# Dropping the ring: free faces and the transverse [100] chain of Al

**The assumption under test.** The chain of $N$ masses is closed into a ring, $u_{j+N}=u_j$ (the Born–von Kármán condition). I want to know which parts of the chain result rest on it, and what changes first when the chain has two free ends instead.

My system is a free-standing Al film with its normal along [100]. Each atomic layer moves rigidly along [010], so the in-plane wavevector is zero and I follow one transverse polarization. I keep these premises throughout:

- the forces are harmonic and couple adjacent layers only;
- the spring constant $K$ per atom is the same between all adjacent layers, including those at the faces;
- $N$ is even.

I write $M$ for the atomic mass, $a$ for the layer spacing and $q=ka$ for the phase advance per layer. Frequencies $\omega$ are angular and non-negative.

## Where the ring enters

An interior layer obeys

$$M\ddot u_j=K(u_{j+1}+u_{j-1}-2u_j).$$

Inserting $u_j=e^{i(qj-\omega t)}$ gives

$$\omega=\omega_m\left|\sin\frac{q}{2}\right|,\qquad \omega_m=2\sqrt{K/M}.$$

For $0<k\le\pi/a$ the derivative is

$$v_g=\frac{d\omega}{dk}=c\cos\frac{ka}{2},\qquad c=a\sqrt{K/M},$$

and for negative $k$ the sign is reversed. At $k=\pi/a$ the group velocity vanishes, while the phase velocity is $\omega_m a/\pi=2c/\pi$. Nothing so far has used the ends.

The ring comes in at the next step. It demands $e^{iqN}=1$, hence

$$k=\frac{2\pi n}{Na},\qquad -\frac N2<n\le\frac N2,$$

which is a list of $N$ distinct modes. So the assumption fixes which points of the curve are occupied. It does not fix the curve.

## The list for free faces

Each end layer now has one spring:

$$M\ddot u_1=K(u_2-u_1),\qquad M\ddot u_N=K(u_{N-1}-u_N).$$

I can keep the interior equation for every layer if I add fictitious layers with $u_0=u_1$ and $u_{N+1}=u_N$. The first condition is met by

$$u_j=\cos\left[q\left(j-\tfrac12\right)\right],$$

which also solves the interior equation with the same $\omega(q)$. The second condition becomes

$$\cos\left[q\left(N+\tfrac12\right)\right]-\cos\left[q\left(N-\tfrac12\right)\right]=-2\sin(qN)\sin\frac q2=0,$$

so that

$$q_p=\frac{\pi p}{N},\qquad p=0,1,\dots,N-1.$$

The value $p=N$ drops out because $\cos[\pi(j-\frac12)]$ is zero on every layer. Since $\sin(q/2)$ rises on $0\le q<\pi$, the $N$ frequencies are all different. They belong to $N$ independent modes, and the list is complete.

The count $N$ therefore survives. The pairing of $+k$ and $-k$ into two independent modes does not: each film mode with $p>0$ is a standing wave containing both signs of $k$ with equal weight.

## Matching the two lists

The film is the ring with one spring cut, so I line up the modes in order of frequency. In steps of $\pi/N$, the ring has

$$q:\quad 0,\;2,\;2,\;4,\;4,\;\dots,\;N-2,\;N-2,\;N,$$

and the film has

$$q:\quad 0,\;1,\;2,\;3,\;4,\;\dots,\;N-3,\;N-2,\;N-1.$$

Half of the modes stay where they were. The other half each move down by one step, from $q_{2n}$ to $q_{2n-1}$ with $n=1,\dots,N/2$.

The reason is visible in the ring's standing waves. The combination $\cos[q(j-\frac12)]$ gives the two layers beside the cut equal displacements. The cut spring was not stretched, and its removal changes nothing. The partner $\sin[q(j-\frac12)]$ did stretch it, and that is the mode replaced by a lower one. At $q=\pi$ the cosine combination is zero, so the single zone-edge mode belongs to the group that moves.

## The first correction: half a mode

Let $f(q)$ be any contribution per mode that has a continuous derivative on $0\le q\le\pi$. The film total minus the ring total is

$$\Delta=\sum_{n=1}^{N/2}\left[f(q_{2n-1})-f(q_{2n})\right].$$

By the mean value theorem each bracket equals $-(\pi/N)f'(\xi_n)$, with $\xi_n$ inside the $n$th interval of width $2\pi/N$. The sum is thus $-\frac12$ times a Riemann sum for $\int_0^\pi f'\,dq$. For $N\to\infty$,

$$\boxed{\;\Delta\to\frac12\left[f(0)-f(\pi)\right]\;}$$

This is the first correction to a mode sum. It is as if half a mode had been taken from the top of the band, $\omega_m$, and put at zero frequency. The term belongs to the two faces together and does not grow with $N$.

A quick check is $f=\omega^2$. The formula gives $-\omega_m^2/2$. Cutting one spring removes $K/M=\omega_m^2/4$ from each of two diagonal elements of the dynamical matrix, so its trace falls by the same $\omega_m^2/2$.

## Zero-point energy in closed form

Here $f=\hbar\omega/2$, and I can do both sums without a limit. From

$$2\sin\frac\theta2\sin p\theta=\cos\left[\left(p-\tfrac12\right)\theta\right]-\cos\left[\left(p+\tfrac12\right)\theta\right]$$

the sums telescope. With $\theta=\pi/(2N)$ for the film and $\theta=\pi/N$ for the ring,

$$\sum_{p=0}^{N-1}\sin\frac{\pi p}{2N}=\frac12\left[\cot\frac{\pi}{4N}-1\right],\qquad \sum_{n=0}^{N-1}\sin\frac{\pi n}{N}=\cot\frac{\pi}{2N}.$$

In the ring sum I have shifted the negative $n$ by $N$, which leaves $|\sin(\pi n/N)|$ unchanged. Using $2\cot 2y=\cot y-\tan y$ with $y=\pi/(4N)$,

$$\Delta E_0=-\frac{\hbar\omega_m}{4}\left[1-\tan\frac{\pi}{4N}\right].$$

The large-$N$ value is $-\hbar\omega_m/4$, as the half-mode rule requires. Dividing by the ring's zero-point energy, I get the fractional reduction

$$r=\frac12\left[1-\tan\frac{\pi}{4N}\right]\tan\frac{\pi}{2N}\;\to\;\frac{\pi}{4N}.$$

## Putting in aluminium

I need $K$ for the transverse motion. In cubic elasticity a transverse wave along a cube axis has $\rho c^2=C_{44}$. An fcc crystal with cubic lattice parameter $A$ has $\rho=4M/A^3$ and layer spacing $a=A/2$ along [100]. Equating this $c$ with $a\sqrt{K/M}$ gives

$$K=\frac{MC_{44}}{\rho a^2}=C_{44}A.$$

The compiled room-temperature value is $C_{44}=$ 28.34 GPa (listed by D. N. Blaschke). I take $M=$ 26.98 amu and an assumed, rounded lattice parameter $A=$ 4.0 Å. All numbers below are therefore those of the model chain with this $A$:

- $K=$ 11.3 N/m
- $c=$ 3180 m/s, and a zone-edge phase velocity $2c/\pi=$ 2030 m/s
- $\omega_m/2\pi=$ 5.06 THz, or $\hbar\omega_m=$ 20.9 meV

For the film I choose $N=$ 50 layers, a thickness $Na=$ 10.0 nm.

**Zero-point energy.** For this polarization at zero in-plane wavevector, the ring gives 333 meV. Free faces change it by −5.15 meV, a reduction of 1.55 percent. The bare half-mode value $-\hbar\omega_m/4$ is −5.24 meV.

**Lowest vibration.** A single frequency is affected much more than the sum. The first nonzero frequency is $\omega_m\sin(\pi/2N)$ in the film and $\omega_m\sin(\pi/N)$ on the ring. Their ratio is

$$\frac{1}{2\cos(\pi/2N)},$$

which tends to one half. A thicker film does not remove this correction: the two frequencies both go to zero, but their ratio does not go to one.

| $N$ | thickness (nm) | lowest, film (THz) | lowest, ring (THz) | zero-point reduction (percent) |
|---|---|---|---|---|
| 10 | 2.00 | 0.792 | 1.56 | 7.30 |
| 50 | 10.0 | 0.159 | 0.318 | 1.55 |
| 250 | 50.0 | 0.0318 | 0.0636 | 0.313 |

**Zone edge.** The ring has a mode at $k=\pi/a$ with $v_g=0$. The highest film mode sits one step lower, at $k=\pi/a-\pi/(Na)$. The travelling waves that compose it have group speed $c\sin(\pi/2N)$, which is 99.9 m/s for the 50-layer film. The standing wave itself carries no net energy, because its two components run in opposite directions with equal amplitude.

## The same half mode in the heat capacity

The harmonic heat capacity of one mode follows from its mean thermal energy $\hbar\omega/(e^x-1)$, with $x=\hbar\omega/k_BT$:

$$C(x)=k_B\left[\frac{x/2}{\sinh(x/2)}\right]^2.$$

I leave out the rigid translation, $q=0$, from both lists. It cancels in $\Delta$ anyway. Since $C\to k_B$ as $x\to0$, the face term is

$$\Delta C=\frac12\left[k_B-C(x_m)\right],\qquad x_m=\frac{\hbar\omega_m}{k_BT}.$$

It is positive: half a mode has become easier to excite.

At 300 K, with 50 layers, this gives $\Delta C=$ 0.0265 $k_B$, against a ring total of 47.7 $k_B$. The fraction is 0.0555 percent. If I hold $K$ at the same value and lower the temperature to 60 K, the face term rises to 0.352 $k_B$, which is 1.24 percent of the ring total there. Direct summation over the two lists gives differences of 0.0265 $k_B$ and 0.352 $k_B$.

The difference between the two temperatures has a simple origin. When $x_m$ is small, a mode at the band top already contributes nearly $k_B$, so moving half of it to zero frequency gains little. As $x_m$ grows, $C(x_m)$ falls towards zero, and the face term, taken for $N\to\infty$ at fixed $x_m$, approaches $k_B/2$.

The plot below shows this face term against temperature, together with the directly summed difference for 50 layers, with $K$ held fixed and the rigid translation left out. On cooling, both rise together towards $k_B/2$. At the lowest temperatures they part: the half-mode term stays at $k_B/2$, while the difference for the finite film falls towards zero as even its lowest vibration freezes out.

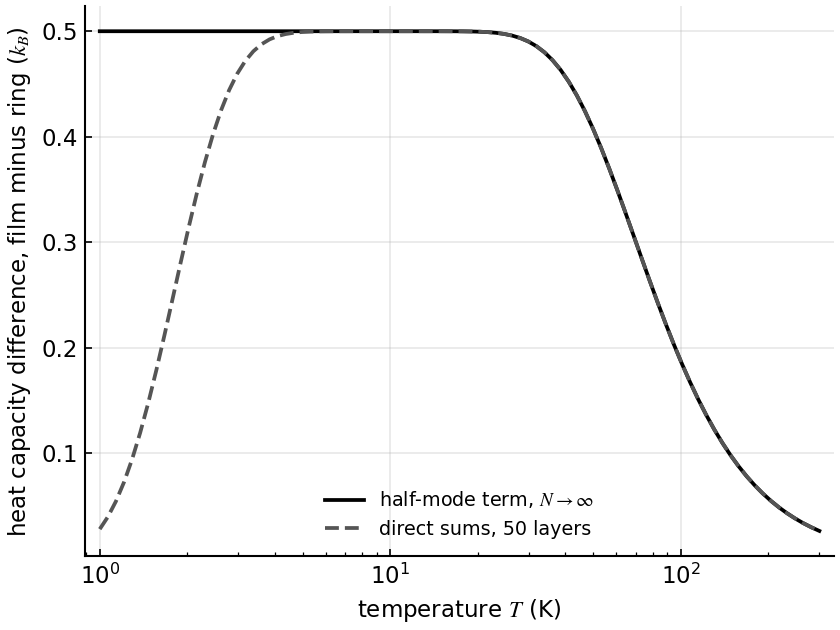

## What I keep

- The dispersion $\omega(k)$ and the velocity $v_g(k)$ do not depend on the ring.
- The number of modes, $N$, is the same with free faces.
- The allowed wavevectors change from $2\pi n/(Na)$ with both signs to $\pi p/(Na)$ with $p=0,\dots,N-1$.
- Smooth mode sums acquire the face term $\frac12[f(0)-f(\pi)]$. Its share of the zero-point energy falls as $\pi/(4N)$.
- The lowest nonzero frequency tends to half the ring value, however large $N$ is.